# Inverse-square tower: a wrong energy ratio and its repair

**My first attempt below is wrong.** It takes $e^{-\pi/s}$, the ratio of successive decay constants, for the ratio of successive energies.

## Model

I model a Cs–Cs–Li heavy–heavy–light trimer by one radial coordinate $r$, which measures its size, and an effective mass $m$. There is a hard wall at $r=a$ and an inverse-square attraction for all $r>a$:

$$-\frac{\hbar^2}{2m}u''-\frac{\hbar^2 g}{2mr^2}\,u=Eu,\qquad u(a)=0,\qquad g=s^2+\tfrac14 . \tag{1}$$

I work in the supercritical regime $g>1/4$, with real $s>0$. I assume $s$ = 1.98, and all numbers below belong to this model. I abbreviate $\varepsilon=\hbar^2/(2ma^2)$ and $\lambda=e^{\pi/s}$, so that $\lambda$ = 4.9.

## The attempt (wrong)

The solution of (1) that decays as $e^{-\kappa r}$ is $u=\sqrt r\,K_{is}(\kappa r)$. The wall demands $K_{is}(\kappa a)=0$, so $\kappa_n=x_n/a$, where $x_1>x_2>\dots$ are the positive zeros of $K_{is}$.

For shallow levels, $x\ll1$, I combine

$$K_{is}(x)=-\frac{\pi\,\mathrm{Im}\,I_{is}(x)}{\sinh\pi s},\qquad I_{is}(x)=\frac{(x/2)^{is}}{\Gamma(1+is)}\left[1+O(x^2)\right]$$

with $|\Gamma(1+is)|^2=\pi s/\sinh\pi s$ and obtain

$$K_{is}(x)=-\sqrt{\frac{\pi}{s\sinh\pi s}}\left[\sin\left(s\ln\frac x2-\varphi\right)+O(x^2)\right].$$

Here $\varphi=\arg\Gamma(1+is)$, taken continuous in $s$ and zero at $s=0$. The sine vanishes at

$$\tilde x_n=2\,e^{(\varphi-n\pi)/s},\qquad \frac{\tilde x_{n+1}}{\tilde x_n}=e^{-\pi/s}. \tag{2}$$

For the assumed $s$, the largest zero found numerically is $x_1$ = 0.438, next to $\tilde x_1$ = 0.434. It gives the ground state, $E_1=-\varepsilon x_1^2$. Each zero is one level, so I read the spacing of the levels off (2):

$$\frac{E^{\rm W}_{n+1}}{E^{\rm W}_n}=e^{-\pi/s},\qquad E^{\rm W}_n=-\varepsilon x_1^2\,\lambda^{-(n-1)}.\qquad\textbf{(wrong)} \tag{3}$$

My wrong answer is that each trimer is bound 4.89 times more weakly than the one before.

## The symptom

The potential equals the energy at the turning point $r_t=a\sqrt{g\varepsilon/|E|}$. Beyond it, (1) gives $u''$ the same sign as $u$. A solution with a node there bends away from the axis and grows, so every node of a bound state must lie inside $r_t$.

For $n\ge2$, the outermost node of state $n$ sits where $\kappa_n r=x_1$, at $r_{\rm node}=ax_1/x_n$. With the energies (3), the turning point is $r_t^{\rm W}=a\sqrt g\,\lambda^{(n-1)/2}/x_1$. Their ratio is

$$Q_n=\frac{r_{\rm node}}{r_t^{\rm W}}=\frac{x_1^2}{\sqrt g\,x_n\,\lambda^{(n-1)/2}}.$$

I find $Q_2$ = 0.479, $Q_3$ = 1.06 and $Q_4$ = 2.34. The third and fourth states have a node in the forbidden region, which is impossible. Along the shallow tower the node moves out by $\lambda$ per level and my turning point by $\sqrt\lambda$, so $Q_n$ grows without bound. The energies (3) cannot belong to these wave functions.

## The faulty line

The fault is in (3). Equation (2) gives the ratio of the values of $\kappa a$, and $\kappa$ is an inverse length. Inserting $u=\sqrt r\,K_{is}(\kappa r)$ into (1) gives

$$E=-\frac{\hbar^2\kappa^2}{2m}. \tag{4}$$

I squared $x_1$ for the ground state, but carried the ratio $x_{n+1}/x_n$ over to the energies without squaring it.

## The mended derivation

Putting (2) into (4), I get for the levels with $x_n\ll1$

$$E_n\simeq-\frac{2\hbar^2}{ma^2}\exp\left[\frac2s\left(\arg\Gamma(1+is)-n\pi\right)\right], \tag{5}$$

and therefore

$$\boxed{\frac{E_{n+1}}{E_n}\to e^{-2\pi/s}=\lambda^{-2}\qquad(n\to\infty).}$$

The turning point is now $r_t=a\sqrt g/x_n$. Like the outermost node, it grows by $e^{\pi/s}$ per shallow level, and this is the ratio of sizes. The quotient $r_{\rm node}/r_t=x_1/\sqrt g$ = 0.214 is the same for every $n\ge2$ and lies below 1, so the symptom is gone.

Putting (2) into (4) squares the ratio between levels, which doubles the slope of the tower on a logarithmic energy axis. I plot the binding energies $|E_n|/\varepsilon$ of the first four levels for $s$ = 1.98, with (3) and (5) drawn as lines through the integer $n$. The numerical values $x_n^2$ follow the mended line, which falls by a factor of 23.9 per level, while my wrong line starts at the correct ground state but falls by only 4.89 per level.

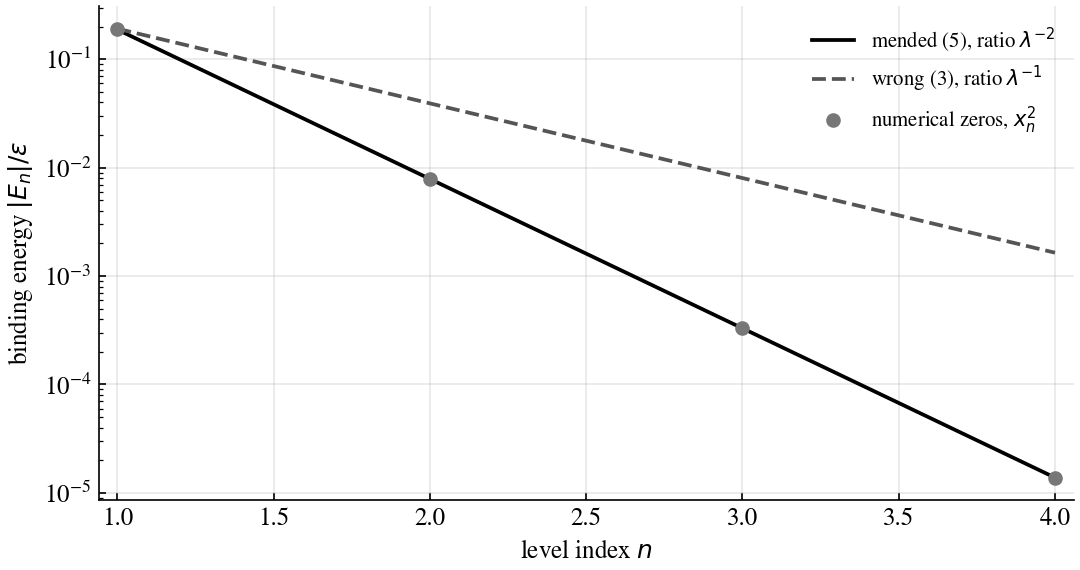

As $s\to0$, $K_{is}$ tends to $K_0$, which has no positive zero. The largest zero then moves to small $x$, and (5) covers the ground state too. With $\varphi\simeq-\gamma s$, where $\gamma$ is Euler's constant,

$$E_1\simeq-\frac{2\hbar^2}{ma^2}\,e^{-2\gamma}\,e^{-2\pi/s}.$$

The ground state thus vanishes with the same exponent $2\pi/s$.

## Size of the error

In the Cs–Cs–Li model, successive shallow trimers differ in size by a factor of 4.89 and in binding energy by a factor of 23.9. The ratio $E_{n+1}/E_n$ tends to 0.0419, where I had claimed 0.205.

The table compares binding energies in units of $\varepsilon$. The last column divides the wrong value by the one from the numerical zero.

| $n$ | Numerical, $x_n^2$ | Mended (5) | Wrong (3) | $E_n^{\rm W}/E_n$ |
|---|---|---|---|---|
| 1 | 0.192 | 0.188 | 0.192 | 1 |
| 2 | 0.00788 | 0.00788 | 0.0393 | 4.98 |
| 3 | 3.30 × 10⁻⁴ | 3.30 × 10⁻⁴ | 0.00803 | 24.4 |
| 4 | 1.38 × 10⁻⁵ | 1.38 × 10⁻⁵ | 0.00164 | 119 |

The error compounds from level to level:

$$\frac{E_n^{\rm W}}{E_n}=\left(\frac{x_1}{x_n}\right)^2\lambda^{-(n-1)}\simeq\left(\frac{x_1}{\tilde x_1}\right)^2\lambda^{\,n-1},$$

with $(x_1/\tilde x_1)^2$ = 1.02. Although it starts from the correct ground state, my attempt overbinds the first excited trimer by a factor of 4.98 and the third excited trimer by a factor of 119.